## Radiant heat flux from a finite jet flame

A flame of length $L$ releases heat at the rate $Q$ and radiates the fraction $\chi$ of it. A flat receiver stands at perpendicular distance $r$ from the midpoint of the flame and faces that midpoint. Under the premises below, the radiant power incident on it per unit area is

$$
E=\frac{\chi Q}{4\pi r\sqrt{r^2+L^2/4}} .
$$

The derivation adds the contributions of short flame elements. It also yields the separation distance for a prescribed flux and the error made by replacing the flame with a point.

### Premises and conventions

1. **Steady, straight flame.** The flame occupies the segment $-L/2\le z\le L/2$ of the $z$ axis. Its radius $b$ is taken in the limit $b/r\to0$. The distance from the receiver to a point of the flame then differs from the distance to the axis point at the same height $z$ by at most $b$, so each slice may be placed on the axis.
2. **Uniform emission.** Every unit of length radiates the same power,
$$
P'=\frac{\chi Q}{L}.
$$
Here $Q$ is a power, in watts, and $\chi$ is a pure number between 0 and 1.
3. **Optically thin flame.** Each volume element emits isotropically. Radiation that crosses an optical depth $\tau$ of flame is transmitted with the factor $e^{-\tau}$, which lies between $1-\tau$ and 1. The model takes the limit $\tau\to0$ on all paths through the flame, so the factor is 1 and the elements neither shade nor weaken one another.
4. **Clear surroundings.** The air does not absorb or scatter, nothing obstructs the view, and reflected radiation is left out.
5. **Flat, one-sided receiver.** The flux $E$ is the incident radiant power per unit of receiver area. It contains no convective heating and no factor for the absorptivity of the surface.

The receiver lies at $(x,y,z)=(r,0,0)$ with $r>0$. Its unit normal points towards the midpoint of the flame, in the direction $-\hat{\mathbf x}$.

### Contribution of one element

The element between $z$ and $z+dz$ radiates the power $P'\,dz$. Its distance from the receiver is

$$
s=\sqrt{r^2+z^2}.
$$

Because the emission is isotropic and nothing is absorbed, this power spreads evenly over a sphere of area $4\pi s^2$. A small surface perpendicular to the line of sight would therefore receive $P'\,dz/(4\pi s^2)$ per unit area.

The actual receiver is perpendicular to that line only for the element at $z=0$. Let $\theta$ be the angle between the receiver normal and the direction from receiver to element. The unit vector in that direction is $(-r,0,z)/s$, and its scalar product with the normal $(-1,0,0)$ gives

$$
\cos\theta=\frac{r}{s}.
$$

A receiver of area $A$ presents the projected area $A\cos\theta$ to the beam, so the flux per unit of receiver area is

$$
dE=\frac{P'\,dz}{4\pi s^2}\cos\theta
=\frac{P'}{4\pi}\,\frac{r\,dz}{(r^2+z^2)^{3/2}} .
$$

The factor $1/s^2$ describes spreading. The further factor $r/s$ describes the inclination of the receiver.

### Sum over the flame

By premise 3 the contributions add:

$$
E=\frac{P'r}{4\pi}\int_{-L/2}^{L/2}\frac{dz}{(r^2+z^2)^{3/2}} .
$$

Substitute $z=r\tan\theta$. Then $dz=r\,d\theta/\cos^2\theta$ and $r^2+z^2=r^2/\cos^2\theta$, so that

$$
\frac{dz}{(r^2+z^2)^{3/2}}
=\frac{r}{\cos^2\theta}\,\frac{\cos^3\theta}{r^3}\,d\theta
=\frac{\cos\theta}{r^2}\,d\theta .
$$

The ends of the flame correspond to $\theta=\pm\theta_0$, where $\tan\theta_0=L/(2r)$. Hence

$$
E=\frac{P'}{4\pi r}\int_{-\theta_0}^{\theta_0}\cos\theta\,d\theta
=\frac{P'\sin\theta_0}{2\pi r}.
$$

The right triangle with legs $r$ and $L/2$ gives

$$
\sin\theta_0=\frac{L/2}{\sqrt{r^2+L^2/4}} .
$$

With $P'=\chi Q/L$, the length in the numerator cancels the length in the denominator:

$$
E=\frac{\chi Q}{L}\,\frac{1}{2\pi r}\,\frac{L/2}{\sqrt{r^2+L^2/4}}
=\frac{\chi Q}{4\pi r\sqrt{r^2+L^2/4}} .
$$

This is the stated result. The denominator contains the product of two distances: from the receiver to the midpoint, and from the receiver to either end of the flame.

### Energy balance

The normalization can be checked by surrounding the flame with an infinitely long coaxial cylinder of radius $r$. Consider one element of power $dP$, and let $u$ be the axial distance from it to a strip of the cylinder. The strip has area $2\pi r\,du$, and the cosine factor is $r/\sqrt{r^2+u^2}$. The power crossing the cylinder is

$$
dP\int_{-\infty}^{\infty}
\frac{2\pi r}{4\pi(r^2+u^2)}\,
\frac{r}{\sqrt{r^2+u^2}}\,du
=\frac{dP\,r^2}{2}\int_{-\infty}^{\infty}\frac{du}{(r^2+u^2)^{3/2}} .
$$

The substitution used above turns the last integral into $r^{-2}\int_{-\pi/2}^{\pi/2}\cos\theta\,d\theta=2/r^2$. The cylinder therefore receives exactly $dP$. Summed over all elements, the power is $\chi Q$, as conservation of energy requires.

### Far and near limits

A point source with the same radiant power, placed at the midpoint, gives

$$
E_{\mathrm{pt}}=\frac{\chi Q}{4\pi r^2}.
$$

The ratio of the two fluxes is

$$
\frac{E}{E_{\mathrm{pt}}}=\frac{1}{\sqrt{1+L^2/(4r^2)}} .
$$

For $L>0$ this ratio is less than 1. A lower bound follows from the convexity of $(1+x)^{-1/2}$ for $x\ge0$: the curve lies on or above its tangent $1-x/2$ at $x=0$. Setting $x=L^2/(4r^2)$ gives

$$
1-\frac{L^2}{8r^2}\le\frac{E}{E_{\mathrm{pt}}}<1 .
$$

Both bounds tend to 1 when $r/L\to\infty$, which proves the point-source limit.

The point law exceeds the line result by at most a chosen fraction $\varepsilon>0$ when

$$
\sqrt{1+\frac{L^2}{4r^2}}\le1+\varepsilon .
$$

Both sides are positive, so squaring preserves the inequality. Subtracting 1 gives $L^2/(4r^2)\le\varepsilon(2+\varepsilon)$, and therefore

$$
r\ge r_\varepsilon=\frac{L}{2\sqrt{\varepsilon(2+\varepsilon)}} .
$$

In the opposite limit, $r/L\to0$ at fixed $P'$, the angle $\theta_0$ tends to $\pi/2$ and

$$
E\to\frac{P'}{2\pi r}=\frac{\chi Q}{2\pi rL}.
$$

The flux then varies as $1/r$, because the power per unit length spreads over the circumference $2\pi r$. The order of limits matters here: the flame radius must remain small compared with $r$.

### Position and orientation of the receiver

Move the receiver to axial position $z_0$, keeping its distance $r$ from the flame axis and its normal perpendicular to that axis. With $u=z_0-z$, the same integral gives

$$
E(z_0)=\frac{P'}{4\pi r}
\left[g\!\left(z_0+\frac L2\right)-g\!\left(z_0-\frac L2\right)\right],
\qquad
g(u)=\frac{u}{\sqrt{r^2+u^2}} .
$$

The derivative $g'(u)=r^2/(r^2+u^2)^{3/2}$ decreases as $|u|$ grows. For $z_0>0$, the point $z_0+L/2$ is farther from zero than $z_0-L/2$, so

$$
\frac{dE}{dz_0}=\frac{P'}{4\pi r}
\left[g'\!\left(z_0+\frac L2\right)-g'\!\left(z_0-\frac L2\right)\right]<0 .
$$

Since $E(z_0)$ is even, its maximum lies at $z_0=0$. Along a wall parallel to the flame, at the height of its axis, the point opposite the midpoint receives the greatest flux.

Now return to $z_0=0$ and turn the receiver. Let its normal make the angle $\beta$ with the plane containing the receiver and the flame, where $|\beta|\le\pi/2$. Let the projection of the normal onto that plane make the angle $\psi$ with the direction to the midpoint. The cosine of incidence for the element at angle $\theta$ is $\cos\beta\cos(\theta-\psi)$. Elements behind the receiver contribute nothing, so with $[a]_+=\max(a,0)$,

$$
E(\beta,\psi)=\frac{P'\cos\beta}{4\pi r}\,G(\psi),
\qquad
G(\psi)=\int_{-\theta_0}^{\theta_0}[\cos(\theta-\psi)]_+\,d\theta .
$$

Shifting the integration variable by $\psi$ and differentiating with respect to the limits gives

$$
\frac{dG}{d\psi}=[\cos(\theta_0+\psi)]_+-[\cos(\theta_0-\psi)]_+ .
$$

For $0\le\psi\le\pi$,

$$
\cos(\theta_0-\psi)-\cos(\theta_0+\psi)=2\sin\theta_0\sin\psi\ge0 .
$$

Taking positive parts preserves the order of two numbers, so $dG/d\psi\le0$. The function $G$ is even in $\psi$ and thus has its maximum at $\psi=0$, while $\cos\beta$ has its maximum at $\beta=0$. Facing the midpoint is therefore an orientation of greatest flux at this location.

### Separation distance for a prescribed flux

Let $E_*$ be the largest permitted incident flux, and define the corresponding point-source distance by

$$
r_{\mathrm p}^2=\frac{\chi Q}{4\pi E_*}.
$$

Setting $E=E_*$ in the line formula gives $r\sqrt{r^2+L^2/4}=r_{\mathrm p}^2$. Squaring produces a quadratic equation for $r^2$:

$$
(r^2)^2+\frac{L^2}{4}r^2-r_{\mathrm p}^4=0 .
$$

The product of its roots is negative, so one root is positive. Taking that root gives

$$
r_*=\left[
\sqrt{r_{\mathrm p}^4+\frac{L^4}{64}}-\frac{L^2}{8}
\right]^{1/2}.
$$

Both factors $r$ and $\sqrt{r^2+L^2/4}$ increase with $r$, so $E$ decreases. The condition $E\le E_*$ is consequently equivalent to $r\ge r_*$.

### The role of optical thinness

The total radiant power does not determine the flux without an angular emission law. To show this, replace the thin flame by an opaque, diffusely emitting cylinder with the same length and radiant power, again in the limit of small radius. The projected area of a cylindrical element is proportional to $\cos\theta$, where $\theta$ is measured from the plane perpendicular to the axis. Its radiant intensity, the power per unit solid angle, is therefore $C\cos\theta\,dz$.

The constant $C$ follows from the total power of the element. The solid-angle element integrated around the axis is $2\pi\cos\theta\,d\theta$, so

$$
P'=C\int_{-\pi/2}^{\pi/2}2\pi\cos^2\theta\,d\theta=\pi^2C .
$$

Thus $C=P'/\pi^2$. For the receiver facing the midpoint, the emission angle equals the angle of incidence. Using $dz/s^2=d\theta/r$,

$$
E_{\mathrm{op}}
=\frac{P'}{\pi^2r}\int_{-\theta_0}^{\theta_0}\cos^2\theta\,d\theta
=\frac{\chi Q}{\pi^2Lr}
\left(\theta_0+\sin\theta_0\cos\theta_0\right).
$$

Division by the thin-flame result gives

$$
\frac{E_{\mathrm{op}}}{E}
=\frac{2}{\pi}\left(\frac{\theta_0}{\sin\theta_0}+\cos\theta_0\right).
$$

The ratio tends to $4/\pi$ far from the flame, where $\theta_0\to0$. The point-source law with isotropic emission therefore depends on premise 3 as well as on distance.

### Numerical illustration: a tube-trailer unloading station

Consider a model silane jet flame, ignited at a leaking connection and running horizontally beside a tube trailer. Its assumed heat release rate is $Q=$ 2 × 10⁷ W, its assumed radiant fraction is $\chi=$ 0.2, and its assumed length is $L=$ 12 m. A flat vertical panel at the height of the flame axis faces the midpoint from $r=$ 6 m. The flux limit set for this exercise is $E_*=$ 5000 W/m². The results belong to this model flame and use the premises stated above.

The radiant power is $\chi Q=$ 4.00 × 10⁶ W. The distance from the panel to either end of the flame is

$\sqrt{r^2+L^2/4}=$ 8.49 m.

Dividing the radiant power by $4\pi$ and by the two distances gives

$E=$ 6250 W/m².

The point-source law gives 8840 W/m² at the same place, which is 1.41 times the line result. An opaque diffuse cylinder with the same radiant power would give 7240 W/m², so the emission law also changes the answer.

The line-flame flux exceeds the prescribed limit. To find the required separation, first calculate $r_{\mathrm p}=$ 7.98 m. The finite-flame formula then gives

$r_*=$ 6.94 m.

The panel must therefore be moved away by at least 0.940 m to meet the limit in the thin-flame model. For the point law to exceed the line result by no more than 5%, the distance must be at least $r_\varepsilon=$ 18.7 m. The required separation is shorter than this, so the finite length of the flame has to be retained at that accuracy.

The distance $r$ is varied in the plot of the incident flux, while $Q=$ 2 × 10⁷ W, $\chi=$ 0.2 and $L=$ 12 m are held fixed. The line result approaches the near limit close to the flame and the point law far from it, and it lies below both. It falls to the prescribed limit at 6.94 m, whereas the point law reaches that limit only at 7.98 m.

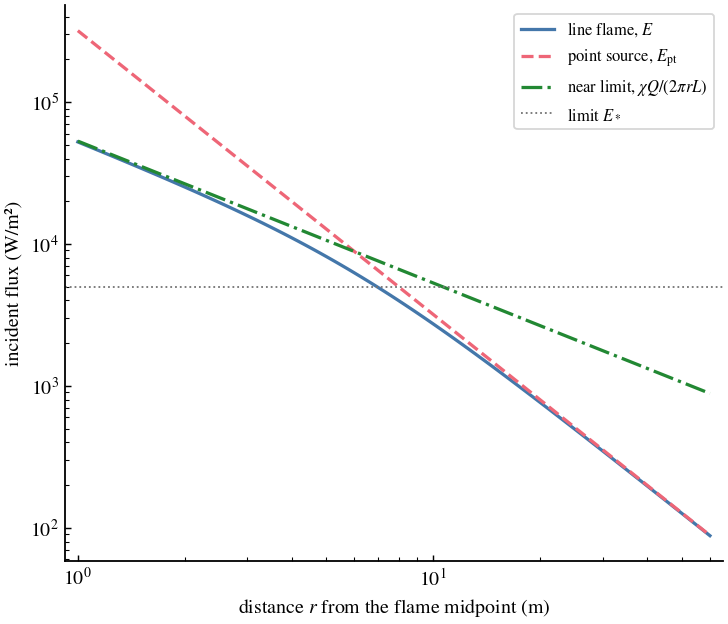

